Dear colleague,

A channel crack in a brittle film on a perfectly plastic underlayer releases elastic energy from the film. Under the premises below, half of that energy is spent in shearing the underlayer. The other half reaches the crack front, where it gives the energy release rate
\begin{equation}\label{eq:result}
G_{\mathrm{tip}}=\frac{\sigma_0^{3}h}{3E'\tau}.
\end{equation}
Here $\sigma_0$ is the tensile stress in the uncracked film, $h$ its thickness, $E'$ its plane-strain modulus and $\tau$ the shear yield stress of the underlayer. I derive this for you from an energy balance and again from the work done at the crack faces. I then relax two of the premises in turn, obtain the cracking threshold, and evaluate the formulas for a model of silicon nitride on a thick aluminium pad.

\section*{Conventions and premises}

The film is parallel to the $(x,y)$ plane and unbounded in both directions; $z$ is normal to it. The crack lies in the plane $x=0$, cuts the whole thickness, and lengthens in the $+y$ direction. I call its leading edge the front, and the cracked region far behind the front the wake. Tensile stress is positive. The displacements $u$ along $x$ and $v$ along $y$ are measured from the stressed but uncracked state. A prime on a function denotes $d/dx$, while the prime in $E'$ is part of the name of a constant.

Crack area is counted once for the pair of faces, so a channel of length $a$ has the area $ha$. The quantity $G_{\mathrm{tip}}$ is the energy delivered to the front per unit of new crack area, and is therefore an average over the film thickness. There are five premises.

\begin{enumerate}
\item \emph{Film.} The film is homogeneous, isotropic and linearly elastic, with Young's modulus $E$ and Poisson's ratio $\nu$. Strains are small and the temperature is constant. Before cracking, the film carries the uniform stress $\sigma_{xx}=\sigma_{yy}=\sigma_0>0$ and no shear stress.

\item \emph{Shear lag.} The film is a membrane held flat by the underlayer. Its displacements and in-plane stresses are uniform through the thickness, $\sigma_{zz}=0$, and the shear traction on its lower face acts on it as an in-plane force per unit area. I adopt this description for disturbances that extend over many film thicknesses.

\item \emph{Underlayer.} The underlayer is rigid and perfectly plastic. Its bulk stays at rest, and its flow is confined to a shear zone beneath the film, so the film displacement is also the slip across that zone. There is no slip while the magnitude of the traction is below $\tau$. During slip the traction has the constant magnitude $\tau$ and opposes the slip velocity. The film stays attached, and the crack does not enter the underlayer.

\item \emph{Steady channel.} A single straight crack advances quasi-statically, and the fields around its front move with it without changing. In the wake the fields are independent of $y$. Far ahead of the front and far to either side of the crack the film is undisturbed. The crack faces and the upper surface of the film are free of traction.

\item \emph{Slip path.} The wake is the state produced by a slip that is normal to the crack, is directed away from it, and grows without reversal or unloading. The plastic work is counted along that same path.
\end{enumerate}

The problem is symmetric about $x=0$, so I solve it for $x>0$ and double the energies.

\section*{Stress and energy of the film in the wake}

In the wake nothing depends on $y$, so the strain along the crack keeps the value it had before cracking: $\Delta\varepsilon_{yy}=\partial v/\partial y=0$, where $\Delta$ denotes the change from the uncracked state. The strain across the crack changes by $\Delta\varepsilon_{xx}=u'$. With $\sigma_{zz}=0$, Hooke's law for these changes is
\begin{equation}\label{eq:hooke}
Eu'=\Delta\sigma_{xx}-\nu\,\Delta\sigma_{yy},\qquad
0=\Delta\sigma_{yy}-\nu\,\Delta\sigma_{xx}.
\end{equation}
The second relation gives $\Delta\sigma_{yy}=\nu\,\Delta\sigma_{xx}$, and the first then gives $Eu'=(1-\nu^2)\Delta\sigma_{xx}$. Writing $\sigma(x)$ for $\sigma_{xx}$, we have
\begin{equation}\label{eq:stress}
\sigma=\sigma_0+E'u',\qquad E'=\frac{E}{1-\nu^2}.
\end{equation}
The plane-strain modulus thus governs the relaxation, although the initial stress is equal in the two directions.

The change $\Delta w$ of the elastic energy per unit volume is the work of the stresses along the change of strain. The stress $\sigma_{yy}$ does no work, because its strain does not change, and premise 5 leaves no in-plane shear strain. Integrating $\sigma$ over the strain change $e$ from $0$ to $u'$ gives
\begin{equation}\label{eq:density}
\Delta w=\int_0^{u'}(\sigma_0+E'e)\,de
=\sigma_0u'+\tfrac12E'u'^2
=\frac{\sigma^2-\sigma_0^2}{2E'},
\end{equation}
where the last form follows by squaring Eq.~\eqref{eq:stress}.

\section*{The slip zone}

Let $t(x)$ be the traction that the underlayer exerts on the film, counted positive when it points toward the crack. Per unit length along $y$, a strip of film between $x$ and $x+dx$ feels the force $h\sigma(x+dx)$ on its far edge, $-h\sigma(x)$ on its near edge, and $-t\,dx$ on its lower face. Their sum vanishes, and the crack face is free, so
\begin{equation}\label{eq:balance}
h\sigma'=t,\qquad \sigma(0)=0.
\end{equation}
Since $|t|\le\tau$, the stress is continuous in $x$, and by Eq.~\eqref{eq:stress} so is $u'$.

At the crack face $u'(0)=-\sigma_0/E'$ is negative. Premise 5 requires $u\ge0$ for $x>0$, so $u(0)$ must be positive: a zone of slip adjoins the crack. In this zone the film has moved away from the crack and the traction opposes that motion, so $t=\tau$. Integration of Eq.~\eqref{eq:balance} gives a stress that rises linearly from zero.

The zone ends at a finite distance $L$, since otherwise the stress would grow without bound, contrary to premise 4. At $x=L$ the displacement is zero, and it is non-negative on both sides. Its continuous derivative therefore vanishes there, which by Eq.~\eqref{eq:stress} means $\sigma(L)=\sigma_0$. Hence
\begin{equation}\label{eq:zone}
\sigma(x)=\frac{\tau x}{h}=\sigma_0\frac{x}{L}\quad(0\le x\le L),\qquad
L=\frac{\sigma_0h}{\tau}.
\end{equation}
The force $\sigma_0h$ that the uncracked film transmitted across $x=0$ is now supplied by the traction $\tau$ acting over the length $L$. Because $L/h=\sigma_0/\tau$, the long disturbance required in premise 2 corresponds to $\sigma_0\gg\tau$.

No second slip zone lies farther out. Such a zone would begin with $u=u'=0$ and have $u''=\tau/(E'h)>0$, so its displacement could not return to zero. For $x>L$ we therefore have $u=0$, $\sigma=\sigma_0$ and $t=0$, which satisfies both equilibrium and the yield condition.

Inside the zone, Eqs.~\eqref{eq:stress} and \eqref{eq:zone} give $u'=-\tau(L-x)/(E'h)$. Integrating with $u(L)=0$ yields
\begin{equation}\label{eq:slip}
u(x)=\frac{\tau\,(L-x)^2}{2E'h}\quad(0\le x\le L).
\end{equation}
Each face retreats by $u(0)$, so the opening of the crack in the wake is
\begin{equation}\label{eq:opening}
\delta=2u(0)=\frac{\sigma_0L}{E'}=\frac{\sigma_0^2h}{E'\tau}.
\end{equation}

\section*{The energy balance}

Let the front advance by $\Delta a$. By premise 4 the region around the front is carried forward unchanged, together with the plastic work already done in it. The net effect of the advance is to replace a slice of length $\Delta a$ of undisturbed film by a slice of wake of the same length. The energy balance can therefore be drawn up without the fields near the front.

Let $U$ be the elastic energy that the film has lost, and $D$ the plastic work done in the underlayer, both per unit length of wake. No external force does work, because the bulk of the underlayer is at rest and the distant film is undisturbed. The rigid underlayer stores no elastic energy, and a quasi-static advance creates no kinetic energy. The energy $U\Delta a$ is thus divided between the plastic work $D\Delta a$ and the energy delivered to the new crack area $h\Delta a$:
\begin{equation}\label{eq:energy}
hG_{\mathrm{tip}}=U-D.
\end{equation}

To find $U$, integrate $-\Delta w$ from Eq.~\eqref{eq:density} over the thickness and over both slip zones, using the stress of Eq.~\eqref{eq:zone}:
\begin{equation}\label{eq:U}
U=2h\int_0^L\frac{\sigma_0^2}{2E'}\left(1-\frac{x^2}{L^2}\right)dx
=\frac{2\sigma_0^2hL}{3E'}
=\frac{2\sigma_0^3h^2}{3E'\tau}.
\end{equation}
To find $D$, note that by premise 5 the film at $x$ has travelled the distance $u(x)$ against the traction $\tau$. The traction has its full value from the start of slip, so the work per unit area is $\tau u(x)$, with no factor $1/2$. Equation~\eqref{eq:slip} then gives
\begin{equation}\label{eq:D}
D=2\tau\int_0^L\frac{\tau(L-x)^2}{2E'h}\,dx
=\frac{\tau^2L^3}{3E'h}
=\frac{\sigma_0^3h^2}{3E'\tau}.
\end{equation}
Thus $D=U/2$ for all values of the parameters. Substitution into Eq.~\eqref{eq:energy} gives
\begin{equation}\label{eq:G0}
G_{\mathrm{tip}}=\frac{2\sigma_0^3h}{3E'\tau}-\frac{\sigma_0^3h}{3E'\tau}
=\frac{\sigma_0^3h}{3E'\tau}\equiv G_0,
\end{equation}
which is Eq.~\eqref{eq:result}, valid under premises 1 to 5. I keep the name $G_0$ for this value when a premise is changed below. If you were to take $U/h$ as the driving force, leaving out the plastic work, you would obtain twice $G_0$.

Equations~\eqref{eq:zone} and \eqref{eq:opening} give two other forms of the result:
\begin{equation}\label{eq:forms}
G_0=\frac{\sigma_0^2L}{3E'}=\frac{\sigma_0\delta}{3}.
\end{equation}
The first shows where the cube of the stress comes from. Two powers belong to the elastic energy density, and the third to the width of the zone that gives up its energy. It also shows why a lower yield stress raises the driving force: the zone widens as $1/\tau$, while the dissipated fraction remains one half. The second form contains neither $\tau$ nor $E'$, so you can obtain $G_0$ from the initial stress and the opening in the wake.

\section*{The same result from the work at the crack faces}

The wake can also be produced without a front. Cut the film along the whole plane $x=0$, and hold the two faces together with an external tension $\sigma_0$, so that nothing moves. Then lower the tension slowly to $\sigma_0-p$, letting the stress drop $p$ rise from $0$ to $\sigma_0$.

At an intermediate stage the boundary condition in Eq.~\eqref{eq:balance} is $\sigma(0)=\sigma_0-p$. The stress in the slip zone is $\sigma_0-p+\tau x/h$, and it regains the value $\sigma_0$ at the distance $ph/\tau$. The steps that led to Eqs.~\eqref{eq:slip} and \eqref{eq:opening} now give, within that zone,
\begin{equation}\label{eq:partial}
u(x;p)=\frac{\tau}{2E'h}\left(\frac{ph}{\tau}-x\right)^2,\qquad
\delta(p)=\frac{p^2h}{E'\tau}.
\end{equation}
At every point of the zone $u$ increases with $p$. This process therefore follows the slip path of premise 5, ends in the same wake, and does the same plastic work $D$.

The faces move apart against the tension that holds them, so the film does work on the external agent. Per unit length of cut this work is
\begin{equation}\label{eq:work}
W=h\int_0^{\sigma_0}(\sigma_0-p)\,\frac{d\delta}{dp}\,dp
=h\int_0^{\sigma_0}\delta(p)\,dp.
\end{equation}
The second form follows on integrating by parts; the boundary term vanishes because $\delta=0$ at $p=0$ and $\sigma_0-p=0$ at the upper limit. Conservation of energy in this process reads $U=D+W$. Comparison with Eq.~\eqref{eq:energy} shows that $W=hG_{\mathrm{tip}}$, and so
\begin{equation}\label{eq:area}
G_{\mathrm{tip}}=\int_0^{\sigma_0}\delta(p)\,dp.
\end{equation}
Inserting Eq.~\eqref{eq:partial} gives $\sigma_0^3h/(3E'\tau)$ again, without separate evaluation of $U$ and $D$. The factor $1/3$ in $\sigma_0\delta/3$ is thus the integral of an opening that grows as the square of the stress drop.

\section*{An upper bound for any slip path}

Now keep premises 1 to 4 and drop premise 5. A point of the film may then move along a curved path, or reverse its motion, as the front passes. I show that $G_0$ is an upper bound on $G_{\mathrm{tip}}$ in this case.

Let the wake have any continuous, piecewise smooth displacements $u(x)$ and $v(x)$ that vanish far from the crack. The shear strain $v'$ adds the non-negative term $Ev'^2/[4(1+\nu)]$ to the energy density of Eq.~\eqref{eq:density}. The plastic work per unit area is $\tau$ times the length of the slip path. A path is at least as long as the straight line between its ends, so this work is at least $\tau\sqrt{u^2+v^2}$, and hence at least $\tau|u|$. The contribution of the side $x>0$ to $U-D$ therefore cannot exceed
\begin{equation}\label{eq:Q}
Q[u]=-\int_0^\infty\left(h\sigma_0u'+\tfrac12hE'u'^2+\tau|u|\right)dx.
\end{equation}

Denote the displacement, stress and traction of the solution found above by $u_*$, $\sigma_*$ and $t_*$, so that $t_*=\tau$ for $x<L$ and $t_*=0$ for $x>L$. Equations~\eqref{eq:U} and \eqref{eq:D} give $Q[u_*]=hG_0/2$. Write $u=u_*+\eta$. At every point $\tau|u|\ge t_*u$, with equality for $u=u_*$. Using this inequality in Eq.~\eqref{eq:Q}, expanding the square and recalling that $\sigma_*=\sigma_0+E'u_*'$, we find
\begin{equation}\label{eq:expand}
Q[u]\le Q[u_*]-\int_0^\infty\left(h\sigma_*\eta'+t_*\eta\right)dx
-\frac{hE'}{2}\int_0^\infty\eta'^2\,dx.
\end{equation}
By Eq.~\eqref{eq:balance}, $t_*=h\sigma_*'$, so the first integrand is the derivative of $h\sigma_*\eta$. This product vanishes at the crack face, where $\sigma_*=0$, and at infinity, where $\eta=0$. The first integral is therefore zero, and the second is non-negative. Hence $Q[u]\le hG_0/2$. The same argument holds for the side $x<0$, and adding the two sides gives
\begin{equation}\label{eq:bound}
G_{\mathrm{tip}}\le G_0.
\end{equation}
No slip path delivers more energy to the front than that of premise 5.

\section*{The effect of elastic slip}

Next restore premise 5, and replace the rigid response in premise 3 by an elastic and perfectly plastic one of stiffness $k$. For growing slip the traction is
\begin{equation}\label{eq:law}
t(u)=\begin{cases}ku,&u\le u_{\mathrm Y},\\ \tau,&u\ge u_{\mathrm Y},\end{cases}
\qquad u_{\mathrm Y}=\frac{\tau}{k}.
\end{equation}
For a layer of thickness $d$ and shear modulus $\mu_{\mathrm u}$, taken to deform in simple shear on a rigid base, the elastic shear strain is $u/d$ and so $k=\mu_{\mathrm u}/d$. The work done on the underlayer per unit area is the integral of the traction over the slip:
\begin{equation}\label{eq:Phi}
\Phi(u)=\begin{cases}\tfrac12ku^2,&u\le u_{\mathrm Y},\\ \tau\left(u-\tfrac12u_{\mathrm Y}\right),&u\ge u_{\mathrm Y}.\end{cases}
\end{equation}
Part of this work is stored and the rest is dissipated, but neither part reaches the front. Equation~\eqref{eq:energy} therefore holds with $D=2\int_0^\infty\Phi\,dx$. The argument for Eq.~\eqref{eq:area} used the energy balance and the growth of the slip with $p$, so it remains to find the new opening $\delta(p)$.

Equations~\eqref{eq:stress} and \eqref{eq:balance} combine to $E'hu''=t(u)$. Multiply by $u'$ and integrate from $x$ to infinity, where $u$ and $u'$ vanish. The result is $\tfrac12E'hu'^2=\Phi(u)$. At the cut, $E'u'=-p$ and $u=\delta/2$, so
\begin{equation}\label{eq:first}
\Phi(\delta/2)=\frac{p^2h}{2E'}.
\end{equation}
Since $\Phi$ is an increasing function, the slip at the cut grows with $p$. The equation for $u(x)$ does not contain $x$ explicitly, so a larger $p$ shifts the same decreasing profile away from the cut, and the slip grows at every other point too.

Yielding begins at the cut when $\delta/2=u_{\mathrm Y}$, where $\Phi=\tau u_{\mathrm Y}/2$. By Eq.~\eqref{eq:first} this happens at the stress drop
\begin{equation}\label{eq:pY}
p_{\mathrm Y}=\tau\sqrt{\frac{E'}{kh}},\qquad\text{so that}\qquad
u_{\mathrm Y}=\frac{p_{\mathrm Y}^2h}{E'\tau}.
\end{equation}
Solving Eq.~\eqref{eq:first} on each branch of Eq.~\eqref{eq:Phi}, and eliminating $k$ and $u_{\mathrm Y}$ in favour of $p_{\mathrm Y}$, gives
\begin{equation}\label{eq:open2}
\delta(p)=\frac{h}{E'\tau}\times
\begin{cases}2p_{\mathrm Y}p,&p\le p_{\mathrm Y},\\ p^2+p_{\mathrm Y}^2,&p\ge p_{\mathrm Y}.\end{cases}
\end{equation}
For $\sigma_0\ge p_{\mathrm Y}$, the first branch contributes $p_{\mathrm Y}^3$ to the integral in Eq.~\eqref{eq:area} and the second contributes $(\sigma_0^3-p_{\mathrm Y}^3)/3+p_{\mathrm Y}^2(\sigma_0-p_{\mathrm Y})$, each multiplied by $h/(E'\tau)$. Their sum is
\begin{equation}\label{eq:elastic}
G_{\mathrm{tip}}=G_0\left(1+3s^2-s^3\right),\qquad
s=\frac{p_{\mathrm Y}}{\sigma_0}\le1.
\end{equation}
For $0<s\le1$ the added term $s^2(3-s)$ is positive and smaller than $3s^2$. Elastic slip of this kind therefore raises the driving force, by a fraction less than $3s^2$. As $k\to\infty$, $s$ tends to zero and Eq.~\eqref{eq:result} is recovered.

\section*{The cracking threshold}

Return to the rigid underlayer, and add a fracture criterion: the brittle film has a constant fracture energy $\Gamma$ per unit crack area, and the channel can advance when $G_{\mathrm{tip}}\ge\Gamma$. Solving $G_0=\Gamma$ for the stress, the thickness or the yield stress, with the other quantities fixed, gives
\begin{equation}\label{eq:threshold}
\sigma_{\mathrm c}=\left(\frac{3E'\tau\Gamma}{h}\right)^{1/3},\qquad
h_{\mathrm c}=\frac{3E'\tau\Gamma}{\sigma_0^3},\qquad
\tau_{\mathrm c}=\frac{\sigma_0^3h}{3E'\Gamma}.
\end{equation}
The channel can advance for $\sigma_0\ge\sigma_{\mathrm c}$, or equivalently for $h\ge h_{\mathrm c}$ or $\tau\le\tau_{\mathrm c}$. By Eq.~\eqref{eq:bound}, a stress below $\sigma_{\mathrm c}$ excludes steady channelling on the rigid and perfectly plastic underlayer whatever the slip path.

For a series of your films that differ in thickness and share $E'$, $\tau$ and $\Gamma$, the model predicts a straight line of slope $-1/3$ when $\log\sigma_{\mathrm c}$ is plotted against $\log h$. If you measure the opening $\delta_{\mathrm c}$ of a channel formed at the threshold stress, Eqs.~\eqref{eq:forms} and \eqref{eq:opening} give you both the fracture energy and the yield stress:
\begin{equation}\label{eq:invert}
\Gamma=\frac{\sigma_{\mathrm c}\delta_{\mathrm c}}{3},\qquad
\tau=\frac{\sigma_{\mathrm c}^2h}{E'\delta_{\mathrm c}}.
\end{equation}

\section*{Silicon nitride on a thick aluminium pad}

Take a nitride film of thickness $h=0.5\,\mu\mathrm{m}$ under a tension $\sigma_0=800$ MPa, on an aluminium pad of thickness $d=2\,\mu\mathrm{m}$ that is treated as laterally unbounded. For the film I assume $E=250$ GPa, $\nu=0.25$ and $\Gamma=5\,\mathrm{J/m^2}$, and for the pad I assume $\tau=40$ MPa. These four values are round parameters of a model, and the results that follow belong to that model.

The plane-strain modulus is $E'=267$ GPa. With the pad taken as rigid and perfectly plastic, Eq.~\eqref{eq:zone} gives a slip zone of length $L=10\,\mu\mathrm{m}$ on each side of the crack, which is 20 film thicknesses. Equation~\eqref{eq:opening} gives the opening $\delta=30$ nm. Per unit of crack area, the film releases $U/h=16\,\mathrm{J/m^2}$ and the pad dissipates $D/h=8\,\mathrm{J/m^2}$, which leaves
\begin{equation}\label{eq:number}
G_{\mathrm{tip}}=G_0=8\,\mathrm{J/m^2}.
\end{equation}
This exceeds the assumed fracture energy, so the channel can advance. By Eq.~\eqref{eq:threshold}, you would stop it by lowering the stress below $\sigma_{\mathrm c}=684$ MPa, by thinning the film below $h_{\mathrm c}=312.5$ nm, or by raising the yield stress above $\tau_{\mathrm c}=64$ MPa. A channel formed at the threshold stress would have the opening $\delta_{\mathrm c}=21.9$ nm.

To include elastic slip, I use the compiled room-temperature elastic constants of aluminium listed by Blaschke: $C_{11}=106.75$ GPa, $C_{12}=60.41$ GPa and $C_{44}=28.34$ GPa. I model the pad as a layer in simple shear on a rigid base, made of randomly oriented grains that share a uniform strain. Its shear modulus is then the Voigt average,
\begin{equation}\label{eq:voigt}
\mu_{\mathrm u}=\frac{C_{11}-C_{12}+3C_{44}}{5}=26.3\,\mathrm{GPa}.
\end{equation}
Equations~\eqref{eq:law} and \eqref{eq:pY} give $u_{\mathrm Y}=3.05$ nm and $p_{\mathrm Y}=255$ MPa, so $s=0.319$ lies in the range of Eq.~\eqref{eq:elastic}. Elastic slip raises the driving force by 27 per cent, to $10.2\,\mathrm{J/m^2}$. Setting Eq.~\eqref{eq:elastic} equal to $\Gamma$ and solving for the stress at fixed $p_{\mathrm Y}$ lowers the threshold from 684 MPa to 603 MPa, which is still above $p_{\mathrm Y}$ as that equation requires. The film stress of 800 MPa exceeds both thresholds, so the model film can sustain a channel crack with either description of the pad.

The energy release rate $G_{\mathrm{tip}}$ is plotted against the film stress for the rigid pad, Eq.~\eqref{eq:result}, and for the pad with elastic slip, Eq.~\eqref{eq:elastic}, at fixed $h=0.5\,\mu\mathrm{m}$, $E'=267$ GPa, $\tau=40$ MPa and $p_{\mathrm Y}=255$ MPa. The curve for the rigid pad rises as $\sigma_0^3$ and reaches the fracture energy $\Gamma=5\,\mathrm{J/m^2}$ at $\sigma_{\mathrm c}=684$ MPa. The curve with elastic slip lies above it throughout, and so reaches $\Gamma$ already at 603 MPa.

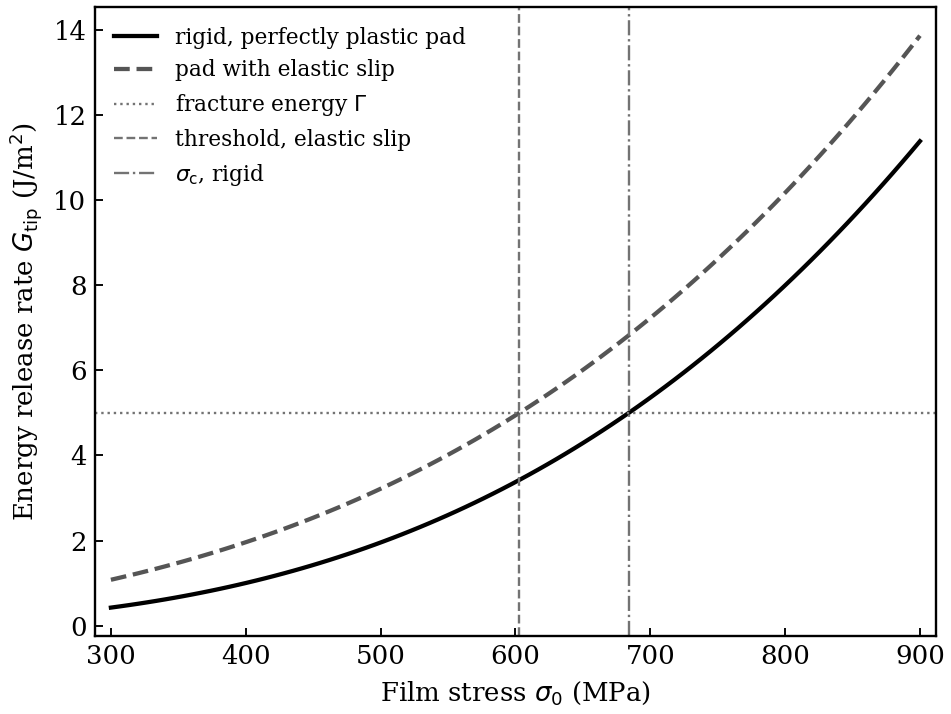

